\section*{Inferring a holonomic gate in a trion $\Lambda$ system from populations}

\subsection*{Model and conventions}

A singly charged InAs quantum dot is modelled by three levels: the electron spin states $|0\rangle,|1\rangle$, which form the qubit with $\sigma_z|0\rangle=|0\rangle$, and one trion state $|e\rangle$. Premises:
\begin{itemize}
\item Two phase-locked fields share one real envelope $\Omega(t)$. Each drives one of the transitions $|0\rangle\leftrightarrow|e\rangle$, $|1\rangle\leftrightarrow|e\rangle$ on resonance.
\item The rotating-wave approximation is made. States and gates refer to the interaction picture of the three bare levels, so $H=0$ between pulses.
\item Further levels, decay and dephasing are left out. Preparation and readout are free of bias.
\end{itemize}
All inferred values are parameters of this model. The amplitude ratio of the fields defines $\theta$ and their relative phase defines $\varphi$; both are constant during a pulse. Then
\begin{equation}
H(t)=\hbar\Omega(t)K,\qquad K=|e\rangle\langle b|+|b\rangle\langle e|,
\end{equation}
with the bright state $|b\rangle$ and its orthogonal partner, the dark state $|d\rangle$:
\begin{equation}
\begin{aligned}
|b\rangle&=\sin\tfrac{\theta}{2}\,|0\rangle-e^{i\varphi}\cos\tfrac{\theta}{2}\,|1\rangle,\\
|d\rangle&=\cos\tfrac{\theta}{2}\,|0\rangle+e^{i\varphi}\sin\tfrac{\theta}{2}\,|1\rangle .
\end{aligned}
\end{equation}

\subsection*{The gate}

$H(t)$ commutes with itself at different times, so $U=e^{-iAK}$ with the area $A=\int\Omega\,dt$. From $K|d\rangle=0$ and $K^2=|b\rangle\langle b|+|e\rangle\langle e|$,
\begin{equation}\label{eq:U}
U=|d\rangle\langle d|+\cos A\,\bigl(|b\rangle\langle b|+|e\rangle\langle e|\bigr)-i\sin A\;K .
\end{equation}
Let $|\psi_j(t)\rangle=U(t)|j\rangle$ for $j=0,1$. Since $U$ commutes with $H$,
\begin{equation}
i\hbar\langle\psi_j|\dot\psi_l\rangle=\langle\psi_j|H|\psi_l\rangle=\langle j|H|l\rangle=0 .
\end{equation}
Thus $H$ vanishes within the evolving qubit subspace, and the basis is parallel transported at any pulse speed. At $A=\pi$ the subspace closes a loop. Its holonomy is
\begin{equation}
U_{\mathbf n}=|d\rangle\langle d|-|b\rangle\langle b|=\mathbf n\cdot\boldsymbol\sigma,\qquad
\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).
\end{equation}
A loop $\mathbf n$ followed by a loop $\mathbf m$ gives
\begin{equation}\label{eq:two}
U_{\mathbf m}U_{\mathbf n}=\mathbf n\cdot\mathbf m-i\boldsymbol\sigma\cdot(\mathbf n\times\mathbf m)
=e^{-i\chi\,\mathbf r\cdot\boldsymbol\sigma/2},
\end{equation}
where $\chi/2$ is the angle between the vectors and $\mathbf r$ is the unit vector along $\mathbf n\times\mathbf m$. Any SU(2) gate results: choose $\mathbf n\perp\mathbf r$ and turn it by $\chi/2$ about $\mathbf r$ to get $\mathbf m$.

With an area error, $A=\pi(1+\epsilon)$, Eq.~\eqref{eq:U} gives
\begin{equation}\label{eq:leak}
U|b\rangle=-\cos(\pi\epsilon)\,|b\rangle+i\sin(\pi\epsilon)\,|e\rangle ,
\end{equation}
while $|d\rangle$ is unchanged.

\subsection*{Data}

The envelope is $\Omega(t)=\Omega_p\sin^2(\pi t/\tau)$ for $0\le t\le\tau$, with $\tau=20$ ps, so $A=\Omega_p\tau/2$. Two pulses of nominal area $\pi$ share the unknowns $\theta$ and $\epsilon$. Pulse $\mathbf n$ defines azimuth zero; pulse $\mathbf m$ has the unknown azimuth $\varphi$. A probe pulse is pulse $\mathbf n$ with its amplitude multiplied by $k=9/4$, hence with area $kA$. It is given that $|\epsilon|<1/9$ and $0<\varphi<\pi$.

The following populations are made for the exercise and rounded. Their errors are independent, each with standard deviation $u=0.005$.

\begin{center}
\begin{tabular}{llll}
start & pulses & level read & population\\ \hline
$|0\rangle$ & probe & $|e\rangle$ & $y_0=0.164$\\
$|1\rangle$ & probe & $|e\rangle$ & $y_1=0.604$\\
$|0\rangle$ & $\mathbf n$, then $\mathbf m$ & $|1\rangle$ & $y_2=0.364$
\end{tabular}
\end{center}

Find $\epsilon$, $\theta$, $\varphi$, and the rotation angle $\chi$ that the pair produces once the area is corrected, each with its uncertainty.

\subsection*{Inversion}

\paragraph{Probe.} Put $s=\sin^2(\theta/2)$. Equation~\eqref{eq:U} gives $y_0=s\sin^2kA$ and $y_1=(1-s)\sin^2kA$. Because $2k\pi$ equals $\pi/2$ modulo $2\pi$,
\begin{equation}
Y\equiv y_0+y_1=\tfrac12\bigl[1+\sin(2k\pi\epsilon)\bigr].
\end{equation}
This is monotonic for $|\epsilon|<1/(4k)=1/9$, so the sum fixes $\epsilon$ with its sign, and the ratio fixes $\theta$:
\begin{equation}\label{eq:inv}
\epsilon=\frac{\arcsin(2Y-1)}{2k\pi},\qquad s=\frac{y_0}{Y},\qquad\theta=2\arcsin\sqrt s .
\end{equation}
The data give $\epsilon=0.0400$, $s=0.2135$ and $\theta=55.0^\circ$.

The summed population $Y=\sin^2kA$ of the probe, plotted against $\epsilon$ and independent of $\theta$, rises most steeply at $\epsilon=0$. The same sum for a gate pulse ($k=1$) has a minimum there and is even in $\epsilon$, so it cannot give the sign of the error. The probe curve turns at $\epsilon=\pm1/9$, and between these limits it takes the measured value $Y=0.768$ only at the marked $\epsilon=0.0400$.

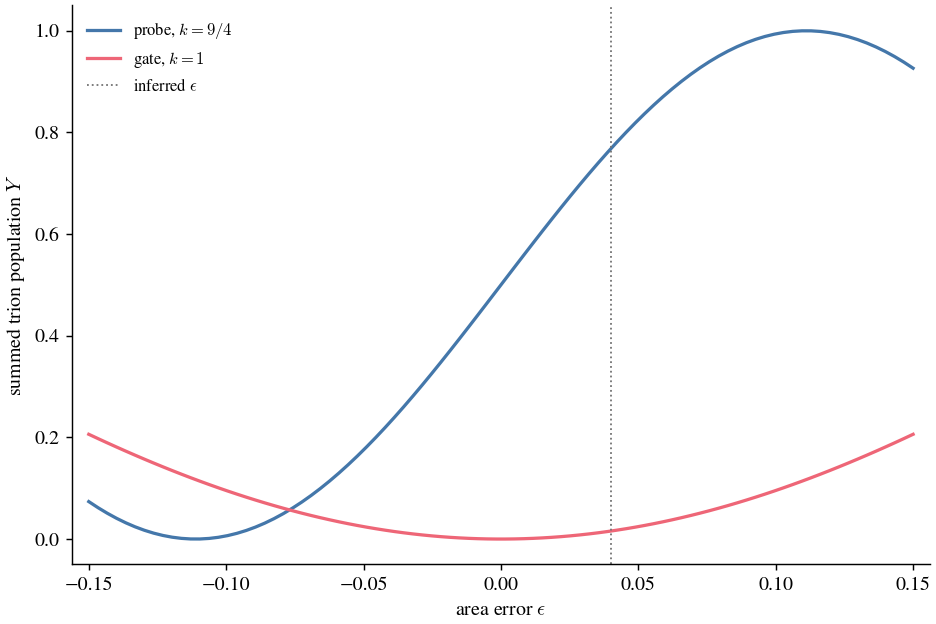

\paragraph{Pulse pair.} Put $w=1-\cos A=1+\cos\pi\epsilon$, and let $B_n,B_m$ project on the bright states $|b_n\rangle,|b_m\rangle$. The qubit block of one pulse is $1-wB$. The trion amplitude left by the first pulse is partly returned by the second, so the qubit block of the pair is
\begin{equation}
M=(1-wB_m)(1-wB_n)-\sin^2\!A\;|b_m\rangle\langle b_n| .
\end{equation}
Insert $\langle b_m|b_n\rangle=s+(1-s)e^{-i\varphi}$ and $\sin^2A=w(2-w)$:
\begin{equation}
\langle1|M|0\rangle=w\sqrt{s(1-s)}\,\bigl(p+qe^{i\varphi}\bigr),\qquad
p=1-w(1-s),\quad q=3-w-ws .
\end{equation}
With $G=s(1-s)w^2$,
\begin{equation}\label{eq:f}
y_2=f(s,w,\varphi)=G\,\bigl(p^2+q^2+2pq\cos\varphi\bigr),
\end{equation}
and therefore
\begin{equation}
\varphi=\arccos\frac{y_2/G-p^2-q^2}{2pq}.
\end{equation}
Here $w=1.9921$, $p=-0.5667$, $q=0.5825$ and $G=0.6665$, so $\varphi=80.0^\circ$. As $f$ is even in $\varphi$, the sign comes from the given range.

\paragraph{Gate.} The chord $|\mathbf n-\mathbf m|$ equals both $2\sin(\chi/4)$ and $2\sin\theta\sin(\varphi/2)$. Hence
\begin{equation}\label{eq:chi}
\sin\frac{\chi}{4}=\sin\theta\,\sin\frac{\varphi}{2},\qquad \chi=127.2^\circ .
\end{equation}
The axis in Eq.~\eqref{eq:two} is
\begin{equation}
\begin{aligned}
\mathbf r&=\frac{\sin\theta}{\sin(\chi/2)}\bigl(-\cos\theta\sin\varphi,\ -\cos\theta\,(1-\cos\varphi),\ \sin\theta\sin\varphi\bigr)\\
&=(-0.52,\ -0.43,\ 0.74).
\end{aligned}
\end{equation}

\subsection*{Propagation of errors}

Work to first order in the errors $\delta y_i$. Independence then gives, for any inferred quantity $x$,
\begin{equation}\label{eq:prop}
u_x^2=u^2\sum_{i=0}^{2}\Bigl(\frac{\partial x}{\partial y_i}\Bigr)^2 .
\end{equation}
Differentiate Eq.~\eqref{eq:inv}:
\begin{equation}
\delta\epsilon=\frac{\delta y_0+\delta y_1}{2k\pi\sqrt{Y(1-Y)}},\qquad
\delta s=\frac{y_1\delta y_0-y_0\delta y_1}{Y^2},\qquad
\delta\theta=\frac{\delta s}{\sqrt{s(1-s)}} .
\end{equation}
It follows that
\begin{equation}
u_\epsilon=\frac{u}{\sqrt2\,k\pi\sqrt{Y(1-Y)}},\qquad
u_\theta=\frac{u}{Y}\sqrt{\frac{y_0^2+y_1^2}{y_0y_1}} .
\end{equation}
At fixed $Y$, raising $k$ by whole numbers reduces $u_\epsilon$ as $1/k$, and shrinks the unambiguous range $|\epsilon|<1/(4k)$ by the same factor.

The phase inherits the errors of $s$ and $w$. From Eq.~\eqref{eq:f},
\begin{equation}
\delta\varphi=\frac{\delta y_2-f_s\,\delta s-f_w\,\delta w}{f_\varphi},\qquad
\delta w=-\pi\sin(\pi\epsilon)\,\delta\epsilon ,
\end{equation}
with the partial derivatives
\begin{equation}
\begin{aligned}
f_\varphi&=-2Gpq\sin\varphi,\\
f_s&=\frac{(1-2s)f}{s(1-s)}+2Gw\,(p-q)(1-\cos\varphi),\\
f_w&=\frac{2f}{w}-2G\bigl[(1-s)(p+q\cos\varphi)+(1+s)(q+p\cos\varphi)\bigr].
\end{aligned}
\end{equation}
Their values are $f_\varphi=0.433$, $f_s=-1.282$ and $f_w=0.070$. The linearisation requires $0<Y<1$, $0<s<1$ and $f_\varphi\neq0$, which the data satisfy. At $\theta=\pi/2$, $\epsilon=0$ one has $p=q=0$, and $y_2$ would carry no information on $\varphi$.

Finally, Eq.~\eqref{eq:chi} gives
\begin{equation}\label{eq:dchi}
\delta\chi=\frac{4\cos\theta\sin(\varphi/2)\,\delta\theta+2\sin\theta\cos(\varphi/2)\,\delta\varphi}{\cos(\chi/4)} .
\end{equation}
Express each variation through the $\delta y_i$ and apply Eq.~\eqref{eq:prop}. Derivatives of angles are in radians.

\begin{center}
\begin{tabular}{lrrrl}
$x$ & $\partial x/\partial y_0$ & $\partial x/\partial y_1$ & $\partial x/\partial y_2$ & $x\pm u_x$\\ \hline
$\epsilon$ & $0.168$ & $0.168$ & $0$ & $0.0400\pm0.0012$\\
$\theta$ & $2.50$ & $-0.68$ & $0$ & $(55.0\pm0.7)^\circ$\\
$\varphi$ & $3.04$ & $-0.81$ & $2.31$ & $(80.0\pm1.1)^\circ$\\
$\chi$ & $8.82$ & $-2.38$ & $3.41$ & $(127.2\pm2.8)^\circ$
\end{tabular}
\end{center}

The errors of $\theta$ and $\varphi$ share $\delta y_0$ and $\delta y_1$. Their correlation coefficient is
\begin{equation}
\rho=\frac{u^2}{u_\theta u_\varphi}\sum_i\frac{\partial\theta}{\partial y_i}\frac{\partial\varphi}{\partial y_i}=0.81.
\end{equation}
Treating them as independent in Eq.~\eqref{eq:dchi} would give $2.1^\circ$, which understates $u_\chi$. The reading $y_0$ supplies the largest share of $u_\chi^2$, namely $82\%$.

\subsection*{Consequences of the area error}

The peak coupling of a gate pulse is
\begin{equation}
\hbar\Omega_p=\frac{2\pi\hbar(1+\epsilon)}{\tau}=(0.2151\pm0.0002)\ \text{meV},
\end{equation}
with $\tau$ taken as free of error. Multiplying both field amplitudes by $1/(1+\epsilon)=0.962$ closes the loops.

Without that correction, take one loop acting on a qubit state of bright weight $z=|\langle b|\psi\rangle|^2$. By Eq.~\eqref{eq:leak} its trion population is $z\sin^2\pi\epsilon$, at most $1.6\%$. Its overlap with the intended state is $1-z+z\cos\pi\epsilon$. For states uniform on the Bloch sphere, $z$ is uniform on $[0,1]$, so the mean fidelity is
\begin{equation}
\bar F=\int_0^1(1-z+z\cos\pi\epsilon)^2\,dz=\frac{1+\cos\pi\epsilon+\cos^2\pi\epsilon}{3}.
\end{equation}
Its uncertainty is $u_{\bar F}=\frac{\pi}{3}(1+2\cos\pi\epsilon)\,|\sin\pi\epsilon|\,u_\epsilon$. The data imply $1-\bar F=(0.79\pm0.05)\%$ for one uncorrected loop.